\section{Charges and bond orders as derivatives of the H\"uckel energy}

\subsection{Premises and definitions}

A $\pi$ system of $N$ sites, labelled $r,s,t=1,\dots,N$, is described by four premises.

\begin{enumerate}
\item[(P1)] Each site carries one real orbital, and these orbitals are orthonormal. A molecular orbital is a column vector of $N$ coefficients in this basis.
\item[(P2)] The one-electron Hamiltonian is a real symmetric matrix $H$ with $H_{rr}=\alpha_r$, with $H_{rs}=H_{sr}=\beta_{rs}$ for bonded pairs, and with zeros elsewhere. The Coulomb integrals $\alpha_r$ and the resonance integrals $\beta_{rs}$ are independent parameters that do not depend on the electron distribution. Each bond has one parameter, so $\beta_{rs}$ and $\beta_{sr}$ denote the same variable.
\item[(P3)] There are $2M$ electrons, with $0<M<N$. They doubly occupy the $M$ orbitals of lowest energy, and the $\pi$ energy $E_\pi$ is the sum of their orbital energies.
\item[(P4)] The highest occupied level lies strictly below the lowest empty level. Degeneracies within the occupied set and within the empty set are allowed.
\end{enumerate}

By the spectral theorem, $H$ has orthonormal eigenvectors $c_j$, with components $c_{rj}$ and real eigenvalues $\varepsilon_1\le\dots\le\varepsilon_N$. The eigenvectors may be taken complex, and a dagger denotes the conjugate transpose. Premises (P3) and (P4) read
\begin{equation}
E_\pi=2\sum_{k\,\mathrm{occ}}\varepsilon_k ,
\qquad
\Delta=\varepsilon_{M+1}-\varepsilon_M>0 .
\label{eq:energy}
\end{equation}
The projector $Q$ on the occupied orbitals and the spin-summed density matrix $P$ are
\begin{equation}
Q=\sum_{k\,\mathrm{occ}}c_kc_k^\dagger ,
\qquad P=2Q .
\label{eq:projector}
\end{equation}
Orthonormality gives $Q^2=Q$ and $\operatorname{Tr}Q=M$, and the eigenvalue equation gives $HQ=QH$. By (P4), each eigenspace of $H$ is either wholly occupied or wholly empty, so $Q$ does not depend on the basis chosen within a degenerate level. Since $H$ is real, that basis can be chosen real. Hence $Q$ and $P$ are real symmetric matrices, whichever eigenvectors are used to compute them.

The charge $q_r$ and the bond order $p_{rs}$ are defined as the elements of $P$:
\begin{equation}
q_r=P_{rr}=2\sum_{k\,\mathrm{occ}}|c_{rk}|^2 ,
\qquad
p_{rs}=P_{rs}=2\sum_{k\,\mathrm{occ}}c_{rk}c_{sk}^{*}
\quad (r\ne s).
\label{eq:definitions}
\end{equation}
In this convention $q_r$ is the mean number of $\pi$ electrons on site $r$, and $\sum_r q_r=2M$. The definition of $p_{rs}$ covers bonded and unbonded pairs alike.

\subsection{The energy in terms of charges and bond orders}

Inserting $\varepsilon_k=c_k^\dagger Hc_k$ in Eq.~\eqref{eq:energy} and writing out the matrix product gives
\begin{equation}
E_\pi=2\sum_{k\,\mathrm{occ}}\sum_{r,s}c_{rk}^{*}H_{rs}c_{sk}
=\sum_{r,s}P_{sr}H_{rs}=\operatorname{Tr}(PH).
\label{eq:trace}
\end{equation}
The terms with $r=s$ contribute $q_r\alpha_r$. Each bond occurs twice in the double sum, as $(r,s)$ and as $(s,r)$, and the two terms are equal because $P$ and $H$ are symmetric. Therefore
\begin{equation}
E_\pi=\sum_r q_r\alpha_r+2\sum_{\langle rs\rangle}p_{rs}\beta_{rs},
\label{eq:decomposition}
\end{equation}
where $\langle rs\rangle$ runs over the bonds, each counted once. The coefficients $q_r$ and $p_{rs}$ depend on the parameters through the eigenvectors, so differentiating Eq.~\eqref{eq:decomposition} requires the derivative of $P$ as well as that of $H$.

\subsection{First derivatives}

Let the parameters change along a straight line,
\begin{equation}
H(\lambda)=H+\lambda V ,
\label{eq:path}
\end{equation}
with $V$ real and symmetric, and let a prime denote $\mathrm{d}/\mathrm{d}\lambda$ at $\lambda=0$.

The first step is to show that $Q$ is differentiable. Take a counterclockwise circle $\Gamma$ in the complex plane that crosses the real axis below $\varepsilon_1$ and at the middle of the gap. By Weyl's inequality for Hermitian matrices, each ordered eigenvalue moves by at most $|\lambda|\,\|V\|$, where $\|V\|$ is the largest modulus of an eigenvalue of $V$. For sufficiently small $|\lambda|$, the circle therefore still encloses the $M$ occupied levels and no others, and no eigenvalue lies on it. With $\mathbf{1}$ the unit matrix, the spectral expansion $(z\mathbf{1}-H)^{-1}=\sum_j c_jc_j^\dagger/(z-\varepsilon_j)$, written for $H(\lambda)$, and the residue theorem give
\begin{equation}
Q(\lambda)=\frac{1}{2\pi\mathrm{i}}\oint_\Gamma
\bigl[z\mathbf{1}-H(\lambda)\bigr]^{-1}\,\mathrm{d}z .
\label{eq:contour}
\end{equation}
By Cramer's rule, the elements of the integrand are rational functions of $z$ and of the elements of the Hamiltonian, with a denominator that does not vanish on $\Gamma$. Thus $Q$, and with it $E_\pi=2\operatorname{Tr}(QH)$, has continuous derivatives of every order in all the parameters near any point where (P4) holds. No derivative of an individual eigenvector enters this argument, so it includes the degeneracies allowed by (P4).

The product rule applied to Eq.~\eqref{eq:trace} now gives
\begin{equation}
E_\pi'=2\operatorname{Tr}(QV)+2\operatorname{Tr}(Q'H).
\label{eq:product}
\end{equation}
To evaluate the second term, differentiate $Q^2=Q$:
\begin{equation}
Q'Q+QQ'=Q' .
\label{eq:idempotent}
\end{equation}
Let $R=\mathbf{1}-Q$ be the projector on the empty orbitals, so that $QR=RQ=0$. Multiplying Eq.~\eqref{eq:idempotent} by $Q$ on both sides gives $2QQ'Q=QQ'Q$. Multiplying it by $R$ on both sides makes its left side vanish. Hence
\begin{equation}
QQ'Q=0,\qquad RQ'R=0 .
\label{eq:blocks}
\end{equation}
Every eigenvector satisfies either $Qc_j=c_j$ or $Rc_j=c_j$, so $c_j^\dagger Q'c_j=0$ for every $j$. Taking the trace in the eigenbasis of $H$,
\begin{equation}
\operatorname{Tr}(Q'H)=\sum_j\varepsilon_j\,c_j^\dagger Q'c_j=0 .
\label{eq:stationary}
\end{equation}
The change of the density matrix thus makes no first-order contribution to the energy, and Eq.~\eqref{eq:product} reduces to the Hellmann--Feynman theorem for the occupied subspace,
\begin{equation}
E_\pi'=\operatorname{Tr}(PV).
\label{eq:hf}
\end{equation}

Let $u_r$ be the unit column vector of site $r$. A change of $\alpha_r$ alone corresponds to $V=u_ru_r^\dagger$, for which $\operatorname{Tr}(PV)=P_{rr}$. By (P2), a change of $\beta_{rs}$ alters two matrix elements and corresponds to $V=u_ru_s^\dagger+u_su_r^\dagger$, for which $\operatorname{Tr}(PV)=P_{sr}+P_{rs}=2p_{rs}$. It follows that
\begin{equation}
q_r=\frac{\partial E_\pi}{\partial\alpha_r},
\qquad
p_{rs}=\frac12\,\frac{\partial E_\pi}{\partial\beta_{rs}} ,
\label{eq:result}
\end{equation}
with the electron number and all other parameters held fixed. Equations~\eqref{eq:decomposition} and \eqref{eq:result} hold for any pattern of bonds and any parameter values that satisfy (P1)--(P4). An unbonded pair may be counted as a bond with $\beta_{rs}=0$, so the second relation also gives its bond order, with the derivative taken at zero.

The two equations are linked by homogeneity. Multiplying all parameters by a positive factor multiplies every eigenvalue by that factor and preserves their order, so $E_\pi$ is homogeneous of degree one. Euler's theorem then gives
\begin{equation}
E_\pi=\sum_r\alpha_r\frac{\partial E_\pi}{\partial\alpha_r}
+\sum_{\langle rs\rangle}\beta_{rs}\frac{\partial E_\pi}{\partial\beta_{rs}} ,
\label{eq:euler}
\end{equation}
which becomes Eq.~\eqref{eq:decomposition} on inserting Eq.~\eqref{eq:result}.

\subsection{Second derivatives}

Since $E_\pi$ has continuous second derivatives, its mixed derivatives are equal. Equation~\eqref{eq:result} then implies the reciprocity relations
\begin{equation}
\frac{\partial q_r}{\partial\alpha_s}=\frac{\partial q_s}{\partial\alpha_r},
\qquad
\frac{\partial q_t}{\partial\beta_{rs}}=2\,\frac{\partial p_{rs}}{\partial\alpha_t}.
\label{eq:reciprocity}
\end{equation}
The curvature along the line \eqref{eq:path} follows from the elements of $Q'$ between occupied and empty orbitals. Differentiating $HQ=QH$ gives $VQ+HQ'=Q'H+QV$. Multiply this from the left by $c_l^\dagger$, with $l$ empty, and from the right by $c_k$, with $k$ occupied. Since $Qc_k=c_k$ and $c_l^\dagger Q=0$, the result is
\begin{equation}
c_l^\dagger Q'c_k=\frac{c_l^\dagger Vc_k}{\varepsilon_k-\varepsilon_l},
\label{eq:response}
\end{equation}
where (P4) keeps the denominator from vanishing. Equation~\eqref{eq:hf} holds throughout a neighbourhood of $\lambda=0$, so $E_\pi''=2\operatorname{Tr}(Q'V)$. By Eq.~\eqref{eq:blocks}, this trace consists of the terms containing the elements \eqref{eq:response} and of their complex conjugates. Therefore
\begin{equation}
E_\pi''=4\sum_{k\,\mathrm{occ}}\;\sum_{l\,\mathrm{empty}}
\frac{|c_l^\dagger Vc_k|^2}{\varepsilon_k-\varepsilon_l}\le 0 ,
\label{eq:curvature}
\end{equation}
the sign following because every denominator is negative. In particular, $\partial q_r/\partial\alpha_r\le0$ and $\partial p_{rs}/\partial\beta_{rs}\le0$. Lowering a Coulomb integral cannot reduce the charge on that site, and lowering a resonance integral cannot reduce the order of that bond.

\subsection{The need for a gap}

Consider a ring of four sites with four electrons and equal Coulomb integrals $\alpha$. Let $\beta_{12}=\beta_{34}=\beta(1+\delta)$ and $\beta_{23}=\beta_{41}=\beta(1-\delta)$, with $\beta<0$ and $|\delta|<1$. The vectors $(1,1,1,1)$, $(1,1,-1,-1)$, $(1,-1,-1,1)$ and $(1,-1,1,-1)$ are eigenvectors, with eigenvalues $\alpha+2\beta$, $\alpha+2\beta\delta$, $\alpha-2\beta\delta$ and $\alpha-2\beta$, respectively. Filling the two lowest levels gives
\begin{equation}
E_\pi=4\alpha+4\beta\,(1+|\delta|),
\qquad \Delta=4|\beta\delta| .
\label{eq:cusp}
\end{equation}
At $\delta=0$ the gap closes, and the derivatives of $E_\pi$ with respect to $\delta$ from the right and from the left are $4\beta$ and $-4\beta$. The energy is not differentiable there, so (P4) cannot be dropped from the conditions of Eq.~\eqref{eq:result}.

\subsection{Rings of $4n+2$ sites}

Take a ring of $N=4n+2$ sites, with integer $n\ge1$, and $N$ electrons. All Coulomb integrals equal $\alpha$, and all resonance integrals between neighbours equal $\beta<0$. With site labels taken modulo $N$, the eigenvalue equation is
\begin{equation}
\alpha c_{rk}+\beta\,(c_{r-1,k}+c_{r+1,k})=\varepsilon_kc_{rk}.
\label{eq:recurrence}
\end{equation}
Substitution shows that it is solved by
\begin{equation}
c_{rk}=\frac{\mathrm{e}^{2\pi\mathrm{i}kr/N}}{\sqrt N},
\qquad
\varepsilon_k=\alpha+2\beta\cos\frac{2\pi k}{N},
\label{eq:ringorbitals}
\end{equation}
where the orbitals are now labelled by the integer $k=-N/2+1,\dots,N/2$. These $N$ vectors form the orthonormal discrete Fourier basis. Because $\beta<0$, the energy rises with $|k|$, and the $N/2=2n+1$ occupied orbitals are those with $|k|\le n$. From $n=(N-2)/4$ we have $2\pi n/N=\pi/2-\pi/N$ and $2\pi(n+1)/N=\pi/2+\pi/N$. The gap is therefore
\begin{equation}
\Delta=\varepsilon_{n+1}-\varepsilon_n=4|\beta|\sin\frac{\pi}{N}>0 ,
\label{eq:ringgap}
\end{equation}
and (P4) holds for every such ring.

The sums over occupied orbitals follow from
\begin{equation}
\sum_{k=-L}^{L}\mathrm{e}^{\mathrm{i}k\theta}
=1+2\sum_{k=1}^{L}\cos k\theta
=\frac{\sin[(2L+1)\theta/2]}{\sin(\theta/2)},
\label{eq:dirichlet}
\end{equation}
valid for $\sin(\theta/2)\ne0$. To prove it, multiply the first sum by $\mathrm{e}^{\mathrm{i}\theta/2}-\mathrm{e}^{-\mathrm{i}\theta/2}=2\mathrm{i}\sin(\theta/2)$. Adjacent terms cancel, and the two end terms combine to $2\mathrm{i}\sin[(2L+1)\theta/2]$. For $L=n$ and $\theta=2\pi/N$ the numerator in Eq.~\eqref{eq:dirichlet} is $\sin(\pi/2)=1$, so
\begin{equation}
E_\pi=N\alpha+4\beta\sum_{k=-n}^{n}\cos\frac{2\pi k}{N}
=N\alpha+4\beta\operatorname{cosec}\frac{\pi}{N}.
\label{eq:ringenergy}
\end{equation}

The rotation $r\to r+1$ leaves $H$ unchanged and hence, by Eq.~\eqref{eq:contour}, leaves $P$ unchanged. All sites thus have the same charge $q$, and all $N$ bonds have the same order $p$. A change of the common value $\alpha$ changes all $N$ Coulomb integrals, and a change of $\beta$ changes all $N$ resonance integrals. The chain rule and Eq.~\eqref{eq:result} give $\partial E_\pi/\partial\alpha=Nq$ and $\partial E_\pi/\partial\beta=2Np$. Differentiating Eq.~\eqref{eq:ringenergy} then yields
\begin{equation}
q=1,\qquad p=\frac{2}{N}\operatorname{cosec}\frac{\pi}{N}.
\label{eq:ringorder}
\end{equation}

The definitions \eqref{eq:definitions} give the same values without differentiation. Each of the $N/2$ occupied orbitals contributes $2/N$ to each charge, so $q=1$. For sites $m$ steps apart, Eq.~\eqref{eq:dirichlet} with $\theta=2\pi m/N$ gives
\begin{equation}
p_{r+m,r}=\frac{2}{N}\sum_{k=-n}^{n}\mathrm{e}^{2\pi\mathrm{i}km/N}
=\frac{2}{N}\,\frac{\sin(\pi m/2)}{\sin(\pi m/N)},
\qquad m=1,\dots,N-1 ,
\label{eq:distant}
\end{equation}
which reduces to Eq.~\eqref{eq:ringorder} for $m=1$.

\subsection{The infinite chain}

With $x=\pi/N$, the ring bond order is $p=(2/\pi)\,x/\sin x$. The derivative of $x/\sin x$ has the sign of $\sin x-x\cos x$, which is positive for $0<x<\pi/2$ because $\tan x>x$ there. Thus $p$ decreases as the ring grows. The expansion $x/\sin x=1+x^2/6+O(x^4)$ gives
\begin{equation}
p=\frac{2}{\pi}+\frac{\pi}{3N^2}+O(N^{-4}),
\qquad
\lim_{N\to\infty}p=\frac{2}{\pi}.
\label{eq:limit}
\end{equation}
The energy per site, $\alpha+2\beta p$, tends to $\alpha+4\beta/\pi$. The gap \eqref{eq:ringgap} tends to zero, so the limit is defined by taking the derivative at finite $N$, where (P4) holds, and then letting $N$ grow.

The interior of an open chain has the same limit. For an even number $N$ of sites and $N$ electrons, Eq.~\eqref{eq:recurrence} applies with the end conditions $c_{0k}=c_{N+1,k}=0$. With $\varphi=\pi/(N+1)$, its normalised solutions are
\begin{equation}
c_{rk}=\sqrt{\frac{2}{N+1}}\,\sin rk\varphi ,
\qquad
\varepsilon_k=\alpha+2\beta\cos k\varphi ,
\qquad k=1,\dots,N .
\label{eq:chainorbitals}
\end{equation}
The levels are distinct, so (P4) holds, and those with $k\le N/2$ are occupied. Converting the product of sines in Eq.~\eqref{eq:definitions} into a difference of cosines and using Eq.~\eqref{eq:dirichlet} with $L=N/2$ gives
\begin{equation}
\begin{aligned}
p_{r,r+1}&=\frac{2}{N+1}\sum_{k=1}^{N/2}\bigl[\cos k\varphi-\cos\bigl((2r+1)k\varphi\bigr)\bigr]\\
&=\frac{1}{N+1}\left[\operatorname{cosec}\frac{\varphi}{2}
-(-1)^r\operatorname{cosec}\frac{(2r+1)\varphi}{2}\right].
\end{aligned}
\label{eq:chainorder}
\end{equation}
For $N\to\infty$ at fixed $r$ this tends to $(2/\pi)\,[1-(-1)^r/(2r+1)]$, which in turn tends to $2/\pi$ as the distance $r$ from the end increases.

\subsection{Numerical illustration: benzene}

Benzene is modelled as the ring with $N=6$ and $n=1$. The occupied levels are $\alpha+2\beta$ for $k=0$ and $\alpha+\beta$ for $k=\pm1$. The empty levels are $\alpha-\beta$ for $l=\pm2$ and $\alpha-2\beta$ for $l=3$. Equations~\eqref{eq:ringenergy} and \eqref{eq:ringorder} give
\begin{equation}
E_\pi=6\alpha+8\beta,\qquad q=1,\qquad
p=\frac13\operatorname{cosec}\frac{\pi}{6}=\frac23 ,
\label{eq:benzene}
\end{equation}
and Eq.~\eqref{eq:distant} gives $p_{13}=0$ and $p_{14}=-1/3$. The decomposition \eqref{eq:decomposition} returns the same energy, since $2\times6\times\tfrac23\,\beta=8\beta$.

Consider two separate changes, $\alpha_1\to\alpha+\lambda$ and $\beta_{12}\to\beta+\lambda$. By Eq.~\eqref{eq:result}, the slopes $E_\pi'$ are $q=1$ and $2p=4/3$, respectively. The orbitals \eqref{eq:ringorbitals} give $|c_l^\dagger Vc_k|^2=1/36$ for the site change and $|c_l^\dagger Vc_k|^2=w/36$ for the bond change, where $w=2+2\cos[\pi(k+l)/3]$. The nine pairs $(k,l)$ fall into three groups. The four pairs $(0,\pm2)$ and $(\pm1,3)$ have $\varepsilon_k-\varepsilon_l=3\beta$ and $w=1$. The pair $(0,3)$ has $\varepsilon_k-\varepsilon_l=4\beta$ and $w=0$. The four pairs with $|k|=1$ and $|l|=2$ have $\varepsilon_k-\varepsilon_l=2\beta$, with $w=0$ for the two of equal sign and $w=3$ for the two of opposite sign. Equation~\eqref{eq:curvature} becomes
\begin{equation}
\begin{aligned}
\frac{\partial^2E_\pi}{\partial\alpha_1^2}
&=\frac{1}{9\beta}\left(\frac43+\frac14+\frac42\right)=\frac{43}{108\,\beta},\\
\frac{\partial^2E_\pi}{\partial\beta_{12}^2}
&=\frac{1}{9\beta}\left(\frac43+\frac62\right)=\frac{13}{27\,\beta}.
\end{aligned}
\label{eq:benzenecurvature}
\end{equation}

Put the zero of energy at $\alpha$ and take an assumed model value $\beta=-2.5$~eV. The model then has $E_\pi=-20.0$~eV and $\Delta=5.0$~eV. Let $\lambda=\pm h$, with $h=0.1$~eV. Both matrices $V$ have $\|V\|=1$, so by Weyl's inequality the gap is at least $\Delta-2h=4.8$~eV for $|\lambda|\le h$, and (P4) holds throughout. Diagonalising the changed $6\times6$ matrices gives $E_\pi(\pm h)$ from eigenvalues alone. By Taylor's theorem, the central differences satisfy
\begin{equation}
\begin{aligned}
D_1&=\frac{E_\pi(h)-E_\pi(-h)}{2h}=E_\pi'+O(h^2),\\
D_2&=\frac{E_\pi(h)-2E_\pi(0)+E_\pi(-h)}{h^2}=E_\pi''+O(h^2).
\end{aligned}
\label{eq:differences}
\end{equation}
Their values and those of the analytic derivatives are as follows.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Change of $\alpha_1$ & Change of $\beta_{12}$\\
\hline
$E_\pi(h)-E_\pi(0)$ (eV) & $0.099204$ & $0.132359$\\
$E_\pi(-h)-E_\pi(0)$ (eV) & $-0.100796$ & $-0.134285$\\
$D_1$ & $1.00000$ & $1.33322$\\
$E_\pi'$ from Eq.~\eqref{eq:result} & $1$ & $4/3$\\
$D_2$ (eV$^{-1}$) & $-0.15925$ & $-0.19261$\\
$E_\pi''$ from Eq.~\eqref{eq:benzenecurvature} (eV$^{-1}$) & $-0.15926$ & $-0.19259$\\
\hline
\end{tabular}
\end{center}

Each central difference agrees with the corresponding derivative to better than one part in a thousand. The energy differences give the charge $q_1\approx D_1=1.00000$ for the site change and the bond order $p_{12}\approx D_1/2=0.66661$ for the bond change, against the values $q=1$ and $p=2/3$ obtained from the orbital coefficients.

The exact energy changes of benzene, found by diagonalisation with $\beta=-2.5$~eV, are compared in the figure with the straight lines $q\lambda$ for the site change and $2p\lambda$ for the bond change, over a wider range of $\lambda$. Each line is tangent to its curve at $\lambda=0$, as Eq.~\eqref{eq:result} requires. On both sides the exact energy falls below the tangent, in accordance with the negative curvatures of Eq.~\eqref{eq:benzenecurvature}.

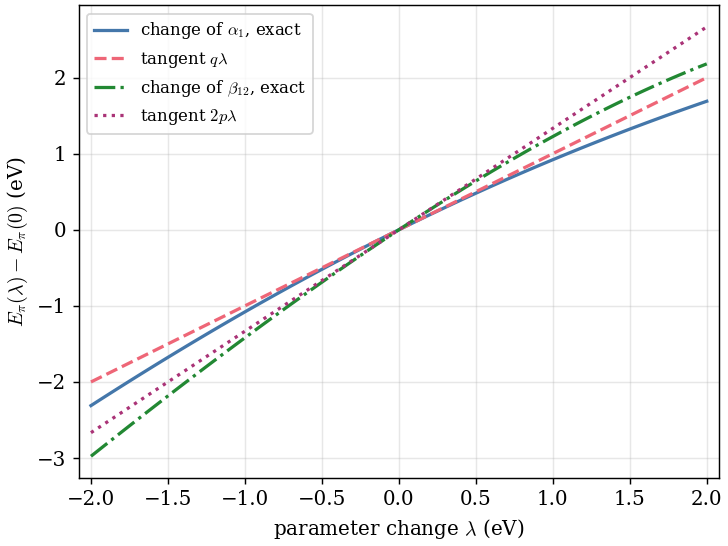

